# Reading a coefficient ratio and a surface length from onset temperatures

**Lecturer:** Take BaTiO$_3$ held at one fixed tensile strain and polarised in the plane. The table lists onset temperatures of that polarisation, as an atomistic simulation would yield them. They are made for the exercise and rounded to whole kelvin.

| System | Thickness (nm) | Onset (K) |
|---|---|---|
| periodic cell, no faces | none | 450 |
| slab 1 | 12.0 | 410 |
| slab 2 | 4.0 | 265 |

Each temperature has an independent standard uncertainty of 1 K. The position of the faces is uncertain too: both thicknesses share one unknown offset $\delta$, with mean zero and standard uncertainty 0.1 nm. What parameters lie behind these values, and what is the critical thickness at 300 K?

**Student:** Thin slabs order at lower temperature, so I blame the depolarising field.

**Lecturer:** Compute its source. Let the polarisation be $P(z)$ along $x$, with $z$ normal to the faces and the slab laterally unbounded. Then $\nabla\cdot\mathbf P=\partial P/\partial x=0$, and the normal component vanishes at the faces. There is no bound charge, hence no depolarising field.

**Student:** Then the faces themselves must cost energy.

**Lecturer:** That is the model. Per unit area, with faces at $z=\pm d/2$,

$$F=\int_{-d/2}^{d/2}\left[-\frac a2P^2+\frac g2\left(\frac{dP}{dz}\right)^2+\frac b4P^4\right]dz+\frac{g}{2L}\left[P^2(d/2)+P^2(-d/2)\right].$$

Here $g$, $b$ and the extrapolation length $L$ are positive and independent of temperature, and $a=\alpha(T_0-T)$ with constant $\alpha>0$. $T_0$ is the onset without faces. We assume that all systems share the bulk coefficients $\alpha$, $T_0$, $g$ and $b$, and that both slabs have the same $L$ at all faces.

## The onset condition

**Student:** At onset $P$ is small, so I drop $P^4$ and vary $F$. The bulk gives $gP''=-aP$. The faces give $P'=-P/L$ at $z=d/2$ and $P'=+P/L$ at $z=-d/2$. With $q=\sqrt{a/g}$ the solutions are $\cos qz$ and $\sin qz$. Which one do I take?

**Lecturer:** Expand $P$ in the normalised modes of $-P''=q_n^2P$ under those boundary conditions, with amplitudes $c_n$. The quadratic energy becomes

$$F_2=\frac g2\sum_n\left(q_n^2-\frac ag\right)c_n^2 .$$

Since $b>0$, the state $P=0$ is the minimum until $a/g$ reaches the smallest $q_n^2$. Beyond that, a small amplitude of this mode lowers $F$.

**Student:** For the cosine, the boundary condition reads $q\tan(qd/2)=1/L$, with a root in $0<qd/2<\pi/2$. For the sine it reads $\tan(qd/2)=-qL$, which needs $qd/2>\pi/2$. So the cosine comes first:

$$q\tan\frac{qd}{2}=\frac1L,\qquad d=\frac2q\arctan\frac{1}{qL}.$$

**Lecturer:** Check it against the energy. For $P=p\cos qz$ the integral contributes $-\tfrac12gq\,p^2\sin qd$. The faces contribute $(g/L)p^2\cos^2(qd/2)$, which is $+\tfrac12gq\,p^2\sin qd$ by your condition. The sum is zero, as it must be at onset.

## What the data can determine

**Student:** I want $\alpha$, $g$ and $L$. That is three unknowns and two slabs.

**Lecturer:** Look at how they enter. Write $\theta_i=T_0-T_i$ for the suppression in slab $i$. Then

$$q_i^2=\frac{\theta_i}{\kappa},\qquad \kappa=\frac g\alpha .$$

Multiply $\alpha$ and $g$ by a common factor at fixed $L$, and every onset temperature stays where it is. These data determine $\kappa$ and $L$, and leave $\alpha$ and $g$ separately undetermined.

**Student:** Fine, but why keep $L$? Put $P=0$ at the faces. Then $qd=\pi$, and $\theta=\pi^2\kappa/d^2$ has one parameter.

**Lecturer:** Then $\theta d^2$ would be the same for both slabs. It is 5760 K nm² for slab 1 and 2960 K nm² for slab 2.

**Student:** In the opposite limit, $L$ much larger than $d$, the tangent is nearly its argument. That gives $\theta=2\kappa/(Ld)$, so $\theta d$ should be constant.

**Lecturer:** It is 480 K nm and 740 K nm. The data lie between the two limits, and that is what lets you separate $\kappa$ from $L$.

## Solving for the parameters

**Student:** I still have two coupled transcendental equations.

**Lecturer:** Eliminate $L$ by equating the two left sides. Put $x=q_1d_1/2$, and form two numbers from the data:

$$r=\frac{q_2}{q_1}=\sqrt{\frac{\theta_2}{\theta_1}},\qquad s=\frac{q_2d_2}{q_1d_1}=r\,\frac{d_2}{d_1}.$$

One equation in one unknown remains:

$$\tan x=r\tan(sx),\qquad 0<x<\frac\pi2 .$$

**Student:** A tangent equation can have several roots. How do I know I have the right one?

**Lecturer:** Here $r=$ 2.15 and $s=$ 0.717, so $s<1$ and $rs>1$. Consider the ratio $\rho(x)=\tan(sx)/\tan x$. Its logarithmic derivative is

$$\frac{d\ln\rho}{dx}=\frac{2s}{\sin 2sx}-\frac{2}{\sin 2x}=\frac1x\left[\frac{2sx}{\sin2sx}-\frac{2x}{\sin2x}\right].$$

The function $u/\sin u$ increases on $(0,\pi)$, so the bracket is negative for $s<1$. Thus $\rho$ falls steadily from $s$ at $x\to0$ to zero at $x\to\pi/2$. It takes the value $1/r$ once, because $1/r<s$.

**Student:** So $rs>1$ says $\theta_2d_2>\theta_1d_1$, and $s<1$ says $\theta_2d_2^2<\theta_1d_1^2$. Those are the two limits again.

**Lecturer:** Yes. Now solve.

**Student:** The root is $x=$ 1.180. Then

$$\kappa=\theta_1\left(\frac{d_1}{2x}\right)^2,\qquad L=\frac{d_1}{2x\tan x},$$

which gives $\kappa=$ 1030 K nm² and $L=$ 2.09 nm.

## How errors carry through

**Student:** For the error bars I take $\theta_1$ and $\theta_2$, give each an uncertainty $\sqrt2\,u_T$, and add in quadrature.

**Lecturer:** $T_0$ sits in both. First find the response to arbitrary small changes, and only then insert independent readings. Take the logarithm of the onset condition and differentiate. With $x_i=q_id_i/2$ and

$$m_i=\frac{2x_i}{\sin2x_i},$$

you get

$$(1+m_i)\,\delta\ln q_i+m_i\,\delta\ln d_i=-\delta\ln L,\qquad \delta\ln q_i=\tfrac12(\delta\ln\theta_i-\delta\ln\kappa).$$

**Student:** Two linear equations. I abbreviate $A_i=\tfrac12(1+m_i)\,\delta\ln\theta_i+m_i\,\delta\ln d_i$. Each slab then says $A_i-\tfrac12(1+m_i)\,\delta\ln\kappa=-\delta\ln L$. Subtracting them gives the first result, and substituting back gives the second:

$$\delta\ln\kappa=\frac{2(A_1-A_2)}{m_1-m_2},\qquad \delta\ln L=\frac{(1+m_2)A_1-(1+m_1)A_2}{m_1-m_2}.$$

**Lecturer:** The denominator carries a lesson. Slabs of equal thickness have $m_1=m_2$, and then the two parameters cannot be separated. Here $m_1=$ 3.35 and $m_2=$ 1.70.

**Student:** Now the readings: $\delta\theta_i=\delta T_0-\delta T_i$ and $\delta d_1=\delta d_2=\delta$. How much does my shortcut miss?

**Lecturer:** Take $L$. The temperatures enter through $C(\delta\ln\theta_1-\delta\ln\theta_2)$, with

$$C=\frac{(1+m_1)(1+m_2)}{2(m_1-m_2)}.$$

Independent readings give the variance

$$C^2u_T^2\left[\left(\frac1{\theta_1}-\frac1{\theta_2}\right)^2+\frac1{\theta_1^2}+\frac1{\theta_2^2}\right]=2C^2u_T^2\left[\frac1{\theta_1^2}+\frac1{\theta_2^2}-\frac1{\theta_1\theta_2}\right].$$

Your shortcut lacks the last term, so it overstates the temperature part of the error in $L$.

## The critical thickness

**Student:** Even done properly, I expect wide error bars on $\kappa$ and $L$. A critical thickness computed from them will be worse still.

**Lecturer:** Compute it first. At temperature $T$ put $\theta=T_0-T$, so $q=\sqrt{\theta/\kappa}$.

**Student:** At 300 K, $d_c=(2/q)\arctan[1/(qL)]=$ 4.71 nm.

**Lecturer:** The differentiated onset condition holds at this temperature as well. With $m=qd_c/\sin(qd_c)$ it gives

$$\delta\ln d_c=-\frac1m\left[\frac{1+m}{2}(\delta\ln\theta-\delta\ln\kappa)+\delta\ln L\right].$$

Raise each reading in turn by its standard uncertainty, and carry the changes in $\kappa$ and $L$ along with their signs. To first order, the percentage changes are:

| Reading raised | $\kappa$ (%) | $L$ (%) | $d_c$ (%) |
|---|---|---|---|
| $T_0$ | 5.7 | 7.0 | 0.095 |
| $T_1$ | −6.6 | −8.9 | −0.25 |
| $T_2$ | 0.89 | 1.9 | −0.36 |
| offset $\delta$ | −1.8 | −6.7 | 2.2 |
| quadrature sum | 9.0 | 13 | 2.3 |

**Student:** The quadrature sum in the last column is smaller than the other two. How can a derived quantity be better known than the parameters it comes from?

**Lecturer:** Because their errors are correlated. Consider an error in $T_1$ alone, and ask for the critical thickness at $T=T_2$. There $m=m_2$ and $\delta\ln\theta=0$. The bracket becomes

$$-\frac{1+m_2}{2}\,\frac{1+m_1}{m_1-m_2}\,\delta\ln\theta_1+C\,\delta\ln\theta_1=0 .$$

The fitted curve passes through slab 2 whatever you read for slab 1. The changes in $\kappa$ and $L$ compensate each other.

**Student:** And 300 K lies between the two slab onsets, so most of that compensation survives. If I had quoted $\kappa$ and $L$ with separate error bars and combined them as independent, what would I have got?

**Lecturer:** A relative uncertainty of 10 % in $d_c$ from those two sources, more than three times the 2.3 % in the table. Report the correlation with the parameters, or propagate from the readings.

Treating $\kappa$ and $L$ as independent gives a much larger relative uncertainty in $d_c$ than propagating from the readings, throughout the range between the two slab onsets. Both are plotted against the temperature at which $d_c$ is evaluated, with the measured onsets and thicknesses held fixed and standard uncertainties of 1 K for each onset and 0.1 nm for the shared offset.

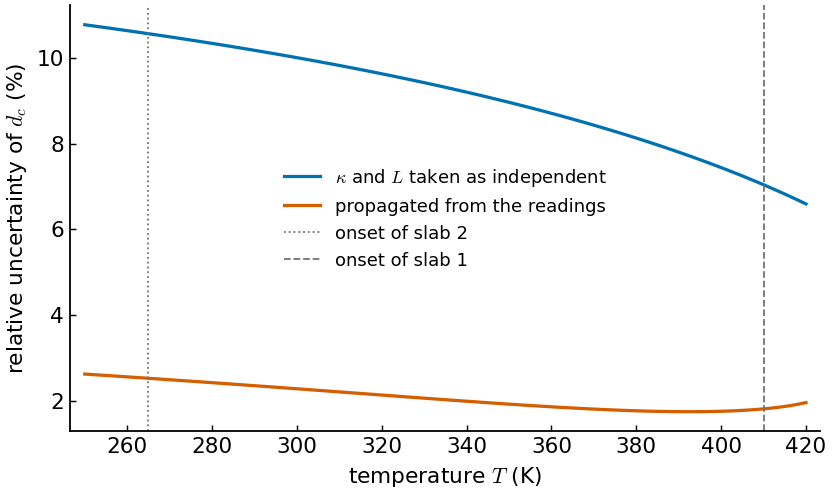

**Student:** Then the largest single contribution to the error in $d_c$ is the position of the faces, not any temperature.

**Lecturer:** Correct. State the results for this model slab.

**Student:** With standard uncertainties:

- $\kappa=g/\alpha=$ 1030 K nm², uncertain by 93 K nm²
- $L=$ 2.09 nm, uncertain by 0.28 nm
- $d_c$ at 300 K: 4.71 nm, uncertain by 0.11 nm